# Appendix: Stochastic Schrödinger equation, Lindblad average and continuity equation

## A.1 Premises and conventions

An open system of electrons is defined here by a random state vector $\psi(t)$ that obeys the linear stochastic Schrödinger equation

$$d\psi=K\psi\,dt+S\psi\,dW,\qquad K=-\frac{i}{\hbar}H-\frac12S^\dagger S. \tag{A1}$$

The Hamiltonian $H$ is Hermitian. The bath operator $S$ need not be Hermitian and has the dimension of $(\text{time})^{-1/2}$. Square brackets denote commutators and braces anticommutators. The derivation rests on four premises.

1. $W(t)$ is a real standard Wiener process, and (A1) is read in the Itô sense. The increment $dW=W(t+dt)-W(t)$ has zero mean and is independent of everything that has happened up to time $t$. Products of differentials follow the rules $dW^2=dt$ and $dW\,dt=dt^2=0$.
2. $S$ is a fixed, non-random operator. $H(t)$ may be random, but it is non-anticipating: it may depend on the initial state and on the noise up to time $t$, and not on later increments.
3. The initial state is normalised. It may be random, and it is independent of the noise.
4. The states lie in the domains of the operators applied to them, and the integrands of all Itô integrals are square integrable over time and realisations, so that these integrals have zero mean. Densities and currents decay fast enough for boundary terms at infinity to vanish.

A trajectory is the solution of (A1) for one realisation of the initial state and the noise, and $\mathbb E$ denotes the average over trajectories. The statistical operator and the expectation value of an operator $A$ are

$$\rho=\mathbb E(\Pi),\qquad \Pi=|\psi\rangle\langle\psi|,\qquad \langle A\rangle=\operatorname{Tr}(\rho A). \tag{A2}$$

The trajectories enter this average as they come out of (A1), without being renormalised.

## A.2 The average over trajectories

Itô's product rule keeps the product of the two differentials:

$$d\Pi=|d\psi\rangle\langle\psi|+|\psi\rangle\langle d\psi|+|d\psi\rangle\langle d\psi|.$$

By (A1) and its adjoint, the first two terms add up to $(K\Pi+\Pi K^\dagger)\,dt+(S\Pi+\Pi S^\dagger)\,dW$. In the third term the rules of premise 1 leave $S\Pi S^\dagger dW^2=S\Pi S^\dagger dt$. Since $H$ and $S^\dagger S$ are Hermitian,

$$K\Pi+\Pi K^\dagger=-\frac{i}{\hbar}[H,\Pi]-\frac12\{S^\dagger S,\Pi\}.$$

Collecting the terms gives, along each trajectory,

$$d\Pi=\Big(-\frac{i}{\hbar}[H,\Pi]+\mathcal D[\Pi]\Big)dt+(S\Pi+\Pi S^\dagger)\,dW, \tag{A3}$$

where the dissipator is the linear map

$$\mathcal D[X]=SXS^\dagger-\frac12\{S^\dagger S,X\}. \tag{A4}$$

The trace of a commutator vanishes. The trace of $\mathcal D[X]$ vanishes as well, because cyclic invariance gives $\operatorname{Tr}(SXS^\dagger)=\operatorname{Tr}(S^\dagger SX)$. The trace of (A3) is therefore

$$d\lVert\psi\rVert^2=\langle\psi|(S+S^\dagger)|\psi\rangle\,dW. \tag{A5}$$

The term $-\tfrac12S^\dagger S$ in $K$ has cancelled the growth of the norm that the Itô term would cause. The norm of a single trajectory fluctuates according to (A5), while its mean square stays constant, so that $\operatorname{Tr}\rho=1$ at all times. For any vector $\phi$ one has $\langle\phi|\rho|\phi\rangle=\mathbb E\,|\langle\phi|\psi\rangle|^2\ge0$. Thus $\rho$ is a positive operator of unit trace.

Now average (A3). The coefficient of $dW$ is fixed by the history up to time $t$, so it is independent of $dW$ and the last term has zero mean. Because $S$ is not random, the average passes through the dissipator, $\mathbb E(\mathcal D[\Pi])=\mathcal D[\rho]$. Hence

$$\frac{d\rho}{dt}=-\frac{i}{\hbar}\,\mathbb E\big([H,\Pi]\big)+\mathcal D[\rho]. \tag{A6}$$

If $H(t)$ is the same for all trajectories, it too can be taken out of the average. The result is the Lindblad equation

$$\boxed{\frac{d\rho}{dt}=-\frac{i}{\hbar}[H,\rho]+S\rho S^\dagger-\frac12\{S^\dagger S,\rho\}.} \tag{A7}$$

## A.3 Hamiltonians that differ between trajectories

For a random Hamiltonian write $H=\bar H+\delta H$ with $\bar H=\mathbb E(H)$, and $\Pi=\rho+\delta\Pi$. The terms of $[H,\Pi]$ that are linear in one fluctuation have zero mean, and (A6) becomes

$$\frac{d\rho}{dt}=-\frac{i}{\hbar}[\bar H,\rho]+\mathcal D[\rho]+C,\qquad C=-\frac{i}{\hbar}\,\mathbb E\big([\delta H,\delta\Pi]\big). \tag{A8}$$

The Lindblad equation with the mean Hamiltonian holds if and only if the covariance term $C$ vanishes. A Hamiltonian common to all trajectories is a sufficient condition for this.

A two-level system shows that $C$ is not determined by $\rho$. Let $\boldsymbol\sigma$ be the Pauli matrices and $\mathbf s=\langle\psi|\boldsymbol\sigma|\psi\rangle$, so that a normalised initial state has $\Pi=\tfrac12(1+\mathbf s\cdot\boldsymbol\sigma)$. Take $H=\tfrac12\hbar g\,s_z\sigma_z$ with a constant $g\neq0$, a level splitting proportional to the population difference of the trajectory itself. From $[\sigma_z,\sigma_x]=2i\sigma_y$ and $[\sigma_z,\sigma_y]=-2i\sigma_x$ it follows that

$$-\frac{i}{\hbar}[H,\Pi]=\frac g2\,s_z\,(s_x\sigma_y-s_y\sigma_x).$$

Compare two initial ensembles, each made of two equally probable states. The first has $\mathbf s=\pm(0,0,1)$ and the second $\mathbf s=\pm(1,0,1)/\sqrt2$. In both, $\rho$ is half the unit matrix and $\bar H=0$. Yet $C=0$ in the first and $C=g\sigma_y/4$ in the second. The same $\rho$ has two different time derivatives, so this system obeys no closed equation for $\rho$.

The distinction carries over to Kohn–Sham Hamiltonians. A potential that is a functional of the averaged density is not random, and (A7) holds with that potential determined self-consistently. A potential evaluated on the density of each trajectory inherits the randomness of that density, and the average then obeys (A8).

## A.4 The modified continuity equation

Let $A$ be a non-random operator without explicit time dependence. Cyclic invariance of the trace moves the dissipator from the state to the operator, $\operatorname{Tr}(A\,\mathcal D[\rho])=\langle\mathcal D^\dagger[A]\rangle$, where

$$\mathcal D^\dagger[A]=S^\dagger AS-\frac12\{S^\dagger S,A\}=\frac12\Big(S^\dagger[A,S]+[S^\dagger,A]S\Big). \tag{A9}$$

Expanding the two commutators in the last form gives back the first. In the same way $\operatorname{Tr}(A[H,\rho])=-\langle[H,A]\rangle$, and (A7) implies

$$\frac{d\langle A\rangle}{dt}=\frac{i}{\hbar}\langle[H,A]\rangle+\langle\mathcal D^\dagger[A]\rangle. \tag{A10}$$

Consider electrons of constant effective mass $m$, with positions $\mathbf r_k$ and momenta $\mathbf p_k$, in a local potential $v$ and with a pair interaction $w$. In each sector of fixed particle number,

$$H=\sum_k\Big(\frac{\mathbf p_k^2}{2m}+v(\mathbf r_k,t)\Big)+\sum_{k<l}w(\mathbf r_k-\mathbf r_l). \tag{A11}$$

The operators of particle density and particle current density are

$$\hat n(\mathbf r)=\sum_k\delta(\mathbf r-\mathbf r_k),\qquad \hat{\mathbf j}(\mathbf r)=\frac1{2m}\sum_k\{\mathbf p_k,\delta(\mathbf r-\mathbf r_k)\}, \tag{A12}$$

and their averages are written $n$ and $\mathbf j$. Both $v$ and $w$ are functions of the positions and commute with $\hat n$. For the kinetic energy, abbreviate $\delta_k=\delta(\mathbf r-\mathbf r_k)$ and let $\nabla$ act on $\mathbf r$. A derivative of $\delta_k$ with respect to $\mathbf r_k$ is minus the derivative with respect to $\mathbf r$, so $[\mathbf p_k,\delta_k]=i\hbar\nabla\delta_k$. Then

$$[\mathbf p_k^2,\delta_k]=\mathbf p_k\cdot[\mathbf p_k,\delta_k]+[\mathbf p_k,\delta_k]\cdot\mathbf p_k=i\hbar\,\nabla\cdot\{\mathbf p_k,\delta_k\}.$$

Dividing by $2m$ and summing over the electrons gives

$$\frac{i}{\hbar}[H,\hat n]=-\nabla\cdot\hat{\mathbf j}. \tag{A13}$$

With $A=\hat n(\mathbf r)$, equation (A10) becomes the modified continuity equation

$$\boxed{\frac{\partial n}{\partial t}+\nabla\cdot\mathbf j=Q,\qquad Q=\operatorname{Tr}\Big[\rho\Big(S^\dagger\hat nS-\frac12\{S^\dagger S,\hat n\}\Big)\Big].} \tag{A14}$$

This equation remains true when the local potential $v$ differs between trajectories. The covariance term of (A8) would add $\operatorname{Tr}(\hat nC)$ to its right side, and

$$\operatorname{Tr}(\hat nC)=-\frac{i}{\hbar}\,\mathbb E\operatorname{Tr}\big([\hat n,\delta H]\,\delta\Pi\big)=0,$$

because a fluctuation of $v$ commutes with $\hat n$. In that case $\rho$ in (A14) is the solution of (A8).

The integral of $\hat n$ over space is the number operator $\hat N$. Integrating (A14) removes the divergence, and the commutator form of (A9) gives

$$\frac{d\langle\hat N\rangle}{dt}=\int Q\,d^3r=\frac12\Big\langle S^\dagger[\hat N,S]+[S^\dagger,\hat N]S\Big\rangle. \tag{A15}$$

The second commutator is the adjoint of the first, which leads to three statements.

- If $S$ conserves particle number, $[\hat N,S]=0$, the source integrates to zero in every state. It can still be nonzero locally.
- If $S$ commutes with $\hat n(\mathbf r)$ at every point, as a function of the positions does, then $Q$ vanishes everywhere by (A9).
- If $S$ removes one electron, $[\hat N,S]=-S$, the integral equals $-\langle S^\dagger S\rangle$, and $\langle S^\dagger S\rangle$ is the rate of particle loss.

## A.5 The damped parabolic well

Take $N$ electrons in the potential $v=\tfrac12m\omega^2z^2$, with periodic boundary conditions on an area $\mathcal A$ in the plane of the well. From here on densities are averaged over this plane, so that $\hat n(z)=\mathcal A^{-1}\sum_k\delta(z-z_k)$, and $j$ is the $z$ component of the current. The in-plane part of the divergence drops out of this average.

The centre-of-mass coordinate, the total momentum and the total mass are

$$Z=\frac1N\sum_kz_k,\qquad P=\sum_kp_{z,k},\qquad M=Nm,$$

with $[Z,P]=i\hbar$. The interaction depends on differences of positions and therefore commutes with $P$. This leaves $[H,Z]=-i\hbar P/M$ and $[H,P]=i\hbar M\omega^2Z$. Define

$$b=\frac1{\sqrt2}\Big(\frac ZL+\frac{iLP}{\hbar}\Big),\qquad L=\sqrt{\frac{\hbar}{M\omega}}. \tag{A16}$$

The three commutators just given yield, for any $w$,

$$[b,b^\dagger]=1,\qquad [H,b]=-\hbar\omega\,b,\qquad [H,b^\dagger]=\hbar\omega\,b^\dagger. \tag{A17}$$

The damping is specified by the choice $S=\sqrt\gamma\,b$, with a constant rate $\gamma>0$. This operator conserves particle number. It is symmetric in the electrons, so it preserves the antisymmetry of the state. The Hamiltonian is not random, and (A7) applies.

To evaluate the source, note that $Z$ commutes with $\hat n$ and that $[\hat n,P]=-i\hbar\,\partial_z\hat n$. Consequently

$$[\hat n,b]=[b^\dagger,\hat n]=\frac{L}{\sqrt2}\,\partial_z\hat n.$$

Inserting this into (A9) shows that the source is a divergence:

$$Q=-\partial_zj_S,\qquad j_S=-\frac{\gamma L}{2\sqrt2}\,\big\langle b^\dagger\hat n+\hat nb\big\rangle. \tag{A18}$$

By (A16), $b^\dagger\hat n+\hat nb=(2Z\hat n/L+L\,\partial_z\hat n)/\sqrt2$. The continuity equation thus takes the form

$$\partial_tn+\partial_z(j+j_S)=0,\qquad j_S=-\frac\gamma2\langle Z\hat n\rangle-\frac{\gamma L^2}{4}\,\partial_zn. \tag{A19}$$

The bath contributes a current $j_S$ made of a drift term and a diffusion term with coefficient $\gamma L^2/4$. It vanishes at infinity, so $\int Q\,dz=0$, as (A15) requires.

## A.6 Trajectories of a displaced ground state

Let $\Phi$ be a normalised ground state of $H$, with energy $E_0$ and density $n_0(z)$. By (A17), a nonzero $b\Phi$ would be an eigenstate of energy $E_0-\hbar\omega$, which is impossible. Hence $b\Phi=0$. The current of $\Phi$ is independent of $z$ by (A13) and vanishes at infinity, so it is zero.

For complex $\alpha$ define $\chi_\alpha=e^{\alpha b^\dagger}\Phi$. Expanding the exponential and using (A17) term by term gives

$$b\chi_\alpha=\alpha\chi_\alpha,\qquad H\chi_\alpha=(E_0+\hbar\omega\,\alpha b^\dagger)\chi_\alpha,\qquad \lVert\chi_\alpha\rVert^2=e^{|\alpha|^2}.$$

Try $\psi=c\,\chi_\alpha$ with a random amplitude $c(t)$ and a smooth, non-random $\alpha(t)$. The left side of (A1) is $\chi_\alpha\,dc+c\,\dot\alpha\,b^\dagger\chi_\alpha\,dt$. The right side is

$$c\Big[-\frac{iE_0}{\hbar}-\Big(i\omega+\frac\gamma2\Big)\alpha b^\dagger\Big]\chi_\alpha\,dt+\sqrt\gamma\,\alpha c\,\chi_\alpha\,dW.$$

The two sides agree if

$$\dot\alpha=-\Big(i\omega+\frac\gamma2\Big)\alpha,\qquad dc=-\frac{iE_0}{\hbar}c\,dt+\sqrt\gamma\,\alpha c\,dW. \tag{A20}$$

The first equation gives $\alpha=\alpha_0e^{-i\omega t-\gamma t/2}$, and a normalised initial state has $|c(0)|^2=e^{-|\alpha_0|^2}$. Itô's product rule applied to the second equation gives

$$d|c|^2=\gamma|\alpha|^2|c|^2\,dt+2\sqrt\gamma\,(\operatorname{Re}\alpha)\,|c|^2\,dW.$$

The last term has zero mean, and $\gamma|\alpha|^2=-d|\alpha|^2/dt$. Integration then yields $\mathbb E|c|^2=e^{-|\alpha|^2}$, so that

$$\rho=|\alpha\rangle\langle\alpha|,\qquad |\alpha\rangle=e^{-|\alpha|^2/2}\chi_\alpha=e^{\alpha b^\dagger-\alpha^*b}\,\Phi. \tag{A21}$$

The last form follows from the Baker–Campbell–Hausdorff formula, since $[b,b^\dagger]$ is a number and $b\Phi=0$.

Introduce the centroid $\zeta=\langle Z\rangle$ and the velocity $u=\langle P\rangle/M$, for which $\alpha=(\zeta/L+iLMu/\hbar)/\sqrt2$. The exponent in (A21) equals $i(MuZ-\zeta P)/\hbar$. The unitary operator therefore shifts every electron by $\zeta$ and adds $mu$ to its momentum. For a ground state displaced by $z_0$ and released at rest, $\alpha_0=z_0/(\sqrt2L)$ and

$$\zeta=z_0e^{-\gamma t/2}\cos\omega t,\qquad u=-\omega z_0e^{-\gamma t/2}\sin\omega t. \tag{A22}$$

Because $b|\alpha\rangle=\alpha|\alpha\rangle$, the average in (A18) is $2(\operatorname{Re}\alpha)\,n=\sqrt2\,\zeta n/L$. For any pair interaction the result is

$$n=n_0(z-\zeta),\qquad j=un,\qquad j_S=-\frac\gamma2\zeta n,\qquad Q=\frac\gamma2\zeta\,\partial_zn. \tag{A23}$$

These expressions can be put directly into (A14). Differentiating (A22) gives $\dot\zeta=u-\gamma\zeta/2$, and so

$$\partial_tn+\partial_zj=(u-\dot\zeta)\,\partial_zn=\frac\gamma2\zeta\,\partial_zn=Q.$$

The profile moves rigidly with velocity $\dot\zeta$, of which $j$ carries the part $u$ and $j_S$ the part $-\gamma\zeta/2$. Over the whole relaxation these two parts displace the centroid by

$$\Delta_j=\int_0^\infty u\,dt=-\frac{4\omega^2z_0}{4\omega^2+\gamma^2},\qquad \Delta_S=-\frac\gamma2\int_0^\infty\zeta\,dt=-\frac{\gamma^2z_0}{4\omega^2+\gamma^2}. \tag{A24}$$

Their sum is $-z_0$, which returns the centroid to the bottom of the well.

## A.7 Numerical illustration

Consider a model semiconductor well with non-interacting electrons, $w=0$. The assumed parameters are an effective mass of 0.07 free-electron masses, a level spacing $\hbar\omega$ of 10 meV, a damping energy $\hbar\gamma$ of 4 meV and a sheet density $n_s=N/\mathcal A$ of 1.0 × 10¹¹ cm⁻². All the following values belong to this model. The initial displacement $z_0$ is 5 nm.

For a large area and two spin states, filling the lowest subband gives a Fermi energy $\pi\hbar^2n_s/m$ of 3.42 meV above its edge. This is less than $\hbar\omega$, so in the ground state every electron occupies the lowest oscillator level, and

$$n_0(z)=\frac{n_s}{\sqrt\pi\,\ell}\,e^{-z^2/\ell^2},\qquad \ell=\sqrt{\frac{\hbar}{m\omega}}. \tag{A25}$$

The width $\ell$ is 10.4 nm and the peak density is 5.41 × 10¹⁶ cm⁻³. The period $2\pi/\omega$ is 414 fs, and the amplitude decays with a time constant $2/\gamma$ of 329 fs.

At $t=0$ the current $j$ vanishes everywhere, and the whole change of the density comes from the source. By (A23) and (A25), $Q$ is positive for $z<z_0$ and negative for $z>z_0$. Its extrema lie at the inflection points $z=z_0\mp\ell/\sqrt2$ of the profile and have the magnitude

$$Q_{\max}=\frac{\gamma z_0n_s}{\sqrt{2\pi}\,\ell^2}\,e^{-1/2},$$

which is 6.75 × 10¹⁶ cm⁻³ ps⁻¹. The integral of $Q$ over $z<z_0$ is $\gamma z_0n_s/(2\sqrt\pi\,\ell)$, or 8.22 × 10¹⁰ cm⁻² ps⁻¹. The integral over $z>z_0$ is the negative of this, so the number of electrons is unchanged.

At later times both terms act. The table gives the three terms of (A14) in the plane $z=-z_0$, computed from (A22), (A23) and (A25). In each row the third and fourth entries add up to the fifth, within rounding.

The curves of $\partial_tn$ and $Q$ start from the same value, because $j$ vanishes at $t=0$, but $\partial_zj$ soon exceeds the source in magnitude. The plot follows the three terms in the plane $z=-z_0$ over about two periods, for $z_0$ = 5 nm, $\hbar\omega$ = 10 meV and $\hbar\gamma$ = 4 meV. The source changes sign together with $\zeta$, first at 103 fs, and only at these zeros do $\partial_tn$ and $\partial_zj$ cancel as they would in the ordinary continuity equation.

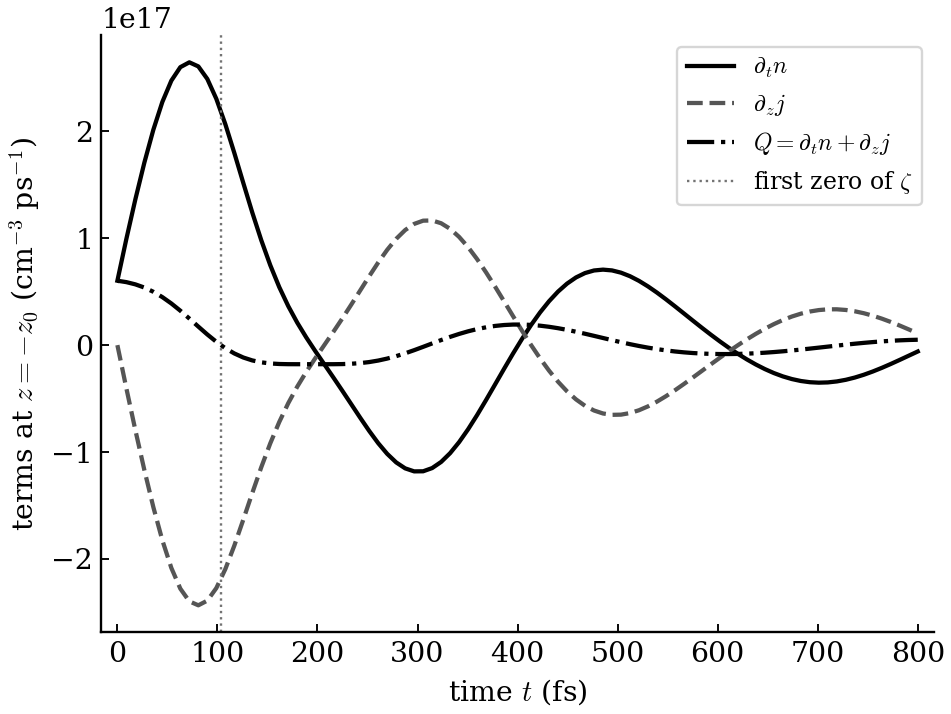

| $t$ (fs) | $\zeta$ (nm) | $\partial_tn$ (cm⁻³ ps⁻¹) | $\partial_zj$ (cm⁻³ ps⁻¹) | $Q$ (cm⁻³ ps⁻¹) |
|---|---|---|---|---|
| 25 | 4.30 | 1.64 × 10¹⁷ | −1.09 × 10¹⁷ | 5.46 × 10¹⁶ |
| 75 | 1.66 | 2.64 × 10¹⁷ | −2.42 × 10¹⁷ | 2.23 × 10¹⁶ |
| 150 | −2.06 | 8.18 × 10¹⁶ | −9.86 × 10¹⁶ | −1.69 × 10¹⁶ |
| 250 | −1.85 | −7.80 × 10¹⁶ | 6.19 × 10¹⁶ | −1.61 × 10¹⁶ |

By (A24), the current $j$ moves the centroid a net distance of 4.81 nm towards the bottom of the well. The source supplies the remaining 0.192 nm, which is 3.85 percent of the initial displacement.